# Equivalent isothermal time of a flash-heated ALD half-cycle

**Result.** The surface of a thick substrate is heated by a constant flux for a time $t_p$. It rises by $\Delta T$ to the peak $T_p$. A reaction with activation energy $E$ then advances as if it were held at $T_p$ for

$$t_{\rm eff}\simeq\frac{2t_p}{\lambda}=\frac{2t_pRT_p^2}{E\,\Delta T},\qquad \lambda=\frac{E\,\Delta T}{RT_p^2},$$

to leading order for large $\lambda$.

## 1. Setup

**Model.** One half-cycle of SiO$_2$ growth on a thick silica substrate. The flash energy is absorbed at the surface. The substrate is a half-space with constant conductivity $\kappa$, heat capacity per volume $C_v$ and diffusivity $D=\kappa/C_v$. It starts at the uniform temperature $T_0>0$ and loses no heat through its surface.

**Kinetics.** Let $\theta$ be the fraction of surface sites converted, with $\theta=0$ at the start. Reactant supply is constant and the reaction is irreversible:

$$\frac{d\theta}{dt}=k(T)(1-\theta),\qquad k(T)=A\,e^{-E/RT},$$

with constant $A$. Separation of variables gives

$$\theta=1-\exp\Big(-\int k\,dt\Big).$$

Temperature enters through $\int k\,dt$ alone. Define

$$t_{\rm eff}=\frac{1}{k(T_p)}\int k(T(t))\,dt .$$

Then $\theta=1-e^{-k(T_p)\,t_{\rm eff}}$, the coverage after an isothermal exposure of length $t_{\rm eff}$ at $T_p$. The same definition serves any law $d\theta/dt=k(T)f(\theta)$, since $\int d\theta/f=\int k\,dt$.

**Surface temperature.** Unit energy per area, released at the surface at time zero, gives at depth $z$ the temperature rise

$$G(z,t)=\frac{e^{-z^2/4Dt}}{C_v\sqrt{\pi Dt}} .$$

This solves the heat equation, has zero flux at $z=0$ and carries unit energy. At the surface $G(0,t)=1/\sqrt{\pi\kappa C_vt}$. Superposition for a constant flux $F$ gives, while the flash is on,

$$T-T_0=\int_0^t\frac{F\,dt'}{\sqrt{\pi\kappa C_v(t-t')}}=2F\sqrt{\frac{t}{\pi\kappa C_v}} .$$

After $t_p$, subtract the response to a flux $F$ that starts at $t_p$. With $y=(T-T_0)/\Delta T$:

- heating, $s=t/t_p\in[0,1]$: $\;y=\sqrt s$;
- cooling, $u=t/t_p-1\in[0,m]$: $\;y=\sqrt{1+u}-\sqrt u$.

The reactant exposure ends at $(1+m)t_p$, with $m>0$ finite.

**Scaled rate.** Put $x=1-y$ and $\delta=\Delta T/T_p$, so $0<\delta<1$. Since $T=T_p(1-\delta x)$,

$$\rho=\frac{k(T)}{k(T_p)}=\exp\Big(-\frac{\lambda x}{1-\delta x}\Big).$$

Split the time into heating and cooling parts:

$$\frac{t_{\rm eff}}{t_p}=H+C,\qquad H=\int_0^1\rho\,ds,\qquad C=\int_0^m\rho\,du .$$

**Claim.** $\lambda(H+C)\to2$ as $\lambda\to\infty$ with $\delta$ and $m$ fixed.

## 2. Route 1: stretch the time around the peak

**Heating.** Substitute $s=1-z/\lambda$:

$$\lambda H=\int_0^\lambda\exp\Big(-\frac{\lambda x}{1-\delta x}\Big)dz,\qquad x=1-\sqrt{1-z/\lambda}.$$

At fixed $z$: $x\to0$ and $\lambda x\to z/2$. The integrand tends to $e^{-z/2}$.

A bound is needed to take the limit inside. From $\sqrt{1-w}\le1-w/2$ follows $x\ge z/(2\lambda)$. Also $0<1-\delta x\le1$. The integrand is therefore at most $e^{-z/2}$, which is integrable. Dominated convergence gives

$$\lambda H\to\int_0^\infty e^{-z/2}dz=2 .$$

**Cooling.** Here $x=1+\sqrt u-\sqrt{1+u}$, which starts as $\sqrt u$. Substitute $u=v^2/\lambda^2$:

$$\lambda^2C=\int_0^{\lambda\sqrt m}2v\,\exp\Big(-\frac{\lambda x}{1-\delta x}\Big)dv .$$

At fixed $v$: $\lambda x\to v$. For the bound, write

$$\frac{x}{\sqrt u}=1-\frac{\sqrt u}{\sqrt{1+u}+1}\ \ge\ c,\qquad c=1-\frac{\sqrt m}{\sqrt{1+m}+1}>0,$$

because the subtracted fraction increases with $u$. Hence $\lambda x\ge cv$, and $2v\,e^{-cv}$ dominates the integrand. So

$$\lambda^2C\to\int_0^\infty2v\,e^{-v}dv=2 .$$

**Sum.** $\lambda C\to0$, hence $\lambda(H+C)\to2$. This is the claim.

**Reading.** The heating rate just before the peak is $\dot T=\Delta T/(2t_p)$. The result is $t_{\rm eff}\simeq RT_p^2/(E\dot T)$. The factor 2 comes from the slope of $\sqrt s$ at $s=1$. Cooling starts with infinite slope and contributes one order later in $1/\lambda$.

## 3. Route 2: follow the equivalent time by a differential equation

No integral is expanded here. The equivalent time obeys a linear equation, and comparison functions enclose its solution.

**Heating equation.** Let

$$a(s)=\frac1{\rho(s)}\int_0^s\rho\,ds' .$$

This is the scaled time that the reaction would have needed at the current temperature. Then $a(1)=H$, because $\rho(1)=1$. Differentiate:

$$a'=1-qa,\qquad q=\frac{d\ln\rho}{ds}=\frac{\lambda}{2\sqrt s}\Big(\frac{T_p}{T}\Big)^2 .$$

As $\rho$ increases with $s$, $a\le s$, so $a\to0$ at $s=0$.

**Upper bound.** Let

$$b=\frac1q=\frac{2\sqrt s}{\lambda}\Big(\frac T{T_p}\Big)^2 .$$

It increases from $b(0)=0$ to $b(1)=2/\lambda$. The difference $r=a-b$ obeys

$$r'=-qr-b',\qquad r(0)=0,$$

with solution

$$r(1)=-\int_0^1b'(s)\,\exp\Big(-\int_s^1q\,ds'\Big)ds\le0 .$$

Therefore $H\le2/\lambda$.

**Lower bound.** From $T/T_p=1-\delta+\delta\sqrt s\le1$:

$$b'=\frac1\lambda\Big[\frac{1}{\sqrt s}\Big(\frac T{T_p}\Big)^2+2\delta\frac T{T_p}\Big]\le\frac1\lambda\Big(\frac1{\sqrt s}+2\delta\Big).$$

From $q\ge\lambda/(2\sqrt s)$: $\int_s^1q\,ds'\ge\lambda(1-\sqrt s)$. With $s=y^2$,

$$-r(1)\le\frac1\lambda\int_0^1(2+4\delta y)\,e^{-\lambda(1-y)}dy\le\frac{2+4\delta}{\lambda^2}.$$

Together:

$$\frac2\lambda-\frac{2+4\delta}{\lambda^2}\le H\le\frac2\lambda .$$

**Cooling equation.** Now look forward from the current time:

$$e(u)=\frac1{\rho(u)}\int_u^m\rho\,du',\qquad e(0)=C,\quad e(m)=0 .$$

Differentiation gives

$$e'=-1+pe,\qquad p=-\frac{d\ln\rho}{du}=\lambda\Big(\frac{T_p}T\Big)^2\Big(\frac1{2\sqrt u}-\frac1{2\sqrt{1+u}}\Big).$$

Since $T\le T_p$ and $\sqrt{u/(1+u)}$ increases with $u$,

$$p\ge\frac{\lambda g}{2\sqrt u},\qquad g=1-\sqrt{\frac m{1+m}}>0 .$$

**Comparison function.** Take

$$S(u)=\frac{2\sqrt u}{\lambda g}+\frac2{\lambda^2g^2},\qquad S'=-1+\frac{\lambda g}{2\sqrt u}S\le-1+pS .$$

The difference $S-e$ obeys $(S-e)'\le p(S-e)$. Multiplied by $\exp(-\int_0^up\,du')$, it does not increase with $u$. It is positive at $u=m$, hence also at $u=0$:

$$0\le C\le S(0)=\frac{2}{\lambda^2g^2}.$$

**Sum.** For every $\lambda>0$,

$$\frac2\lambda-\frac{2+4\delta}{\lambda^2}\le\frac{t_{\rm eff}}{t_p}\le\frac2\lambda+\frac2{\lambda^2g^2}.$$

Multiply by $\lambda$ and let $\lambda\to\infty$. Both ends tend to 2, which proves the claim again.

## 4. Worked case

Flash conditions: $T_0=$ 450 K, $\Delta T=$ 450 K, $t_p=$ 1 ms, $m=$ 9. Assumed model kinetics: $E=$ 150 kJ/mol and $k(T_p)=$ 10⁴ s$^{-1}$.

| Quantity | Value |
|---|---|
| $T_p$ | 900 K |
| $\lambda$ | 10.0 |
| $t_{\rm eff}$, leading order | 0.200 ms |
| $t_{\rm eff}$, numerical integral $t_p(H+C)$ | 0.188 ms |
| $\theta$, leading order | 0.864 |
| $\theta$, numerical integral | 0.848 |

The leading-order time is 6.1 % above the numerical integral for this model.

The heating part $\lambda H$ rises toward 2 as $\lambda$ grows, while the cooling part $\lambda C$ falls toward zero. Both are plotted with their sum $\lambda t_{\rm eff}/t_p$ against $\lambda$, at fixed $\delta=$ 0.50 and $m=$ 9. In the worked case the cooling part makes up some of what the heating part lacks, and the sum stays below the leading-order value.

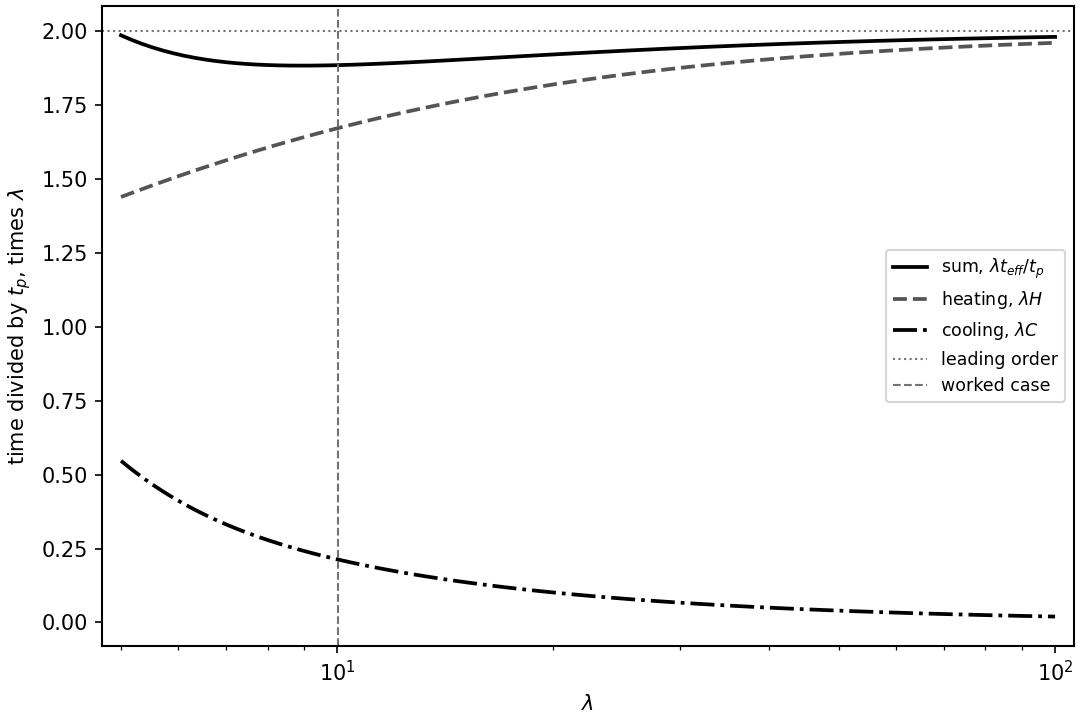

**Pulse length for a target coverage.** Set $k(T_p)\,t_{\rm eff}=\ln[1/(1-\theta)]$ and solve:

$$t_p\simeq\frac{\lambda}{2k(T_p)}\ln\frac1{1-\theta}.$$

For $\theta=$ 0.95 at the same $T_0$, $\Delta T$ and $m$, the leading-order formula gives $t_p\simeq$ 1.50 ms. Fixed $\Delta T$ requires $F=\tfrac12\Delta T\sqrt{\pi\kappa C_v/t_p}$. The flux falls as $t_p^{-1/2}$, while the absorbed energy per area $Ft_p$ grows as $t_p^{1/2}$.

## 5. What each route assumes

**Both routes**

- Half-space, constant thermal properties, surface absorption, constant flux during the flash, no surface heat loss.
- Arrhenius rate with constant $E$ and $A$; constant reactant supply; a rate that separates into $k(T)f(\theta)$.
- Finite exposure window, $m$ fixed. At $T_0>0$ the rate is not zero, so an endless window would make $C$ diverge.

**Route 1**

- The limit $\lambda\to\infty$ at fixed $\delta$ and $m$.
- The local shape of the peak: finite slope before it, a square-root drop after it.
- Integrable bounds, which permit dominated convergence.
- It yields the limits of $\lambda H$ and $\lambda^2C$, without an error bound at finite $\lambda$.

**Route 2**

- A rising temperature for $s<1$ and a falling one for $u>0$.
- A function $1/q$ that increases during heating, and a lower bound on $p$ during cooling.
- Comparison of linear first-order equations, without a limit under an integral.
- It yields inequalities for every $\lambda>0$; the limit is taken at the end.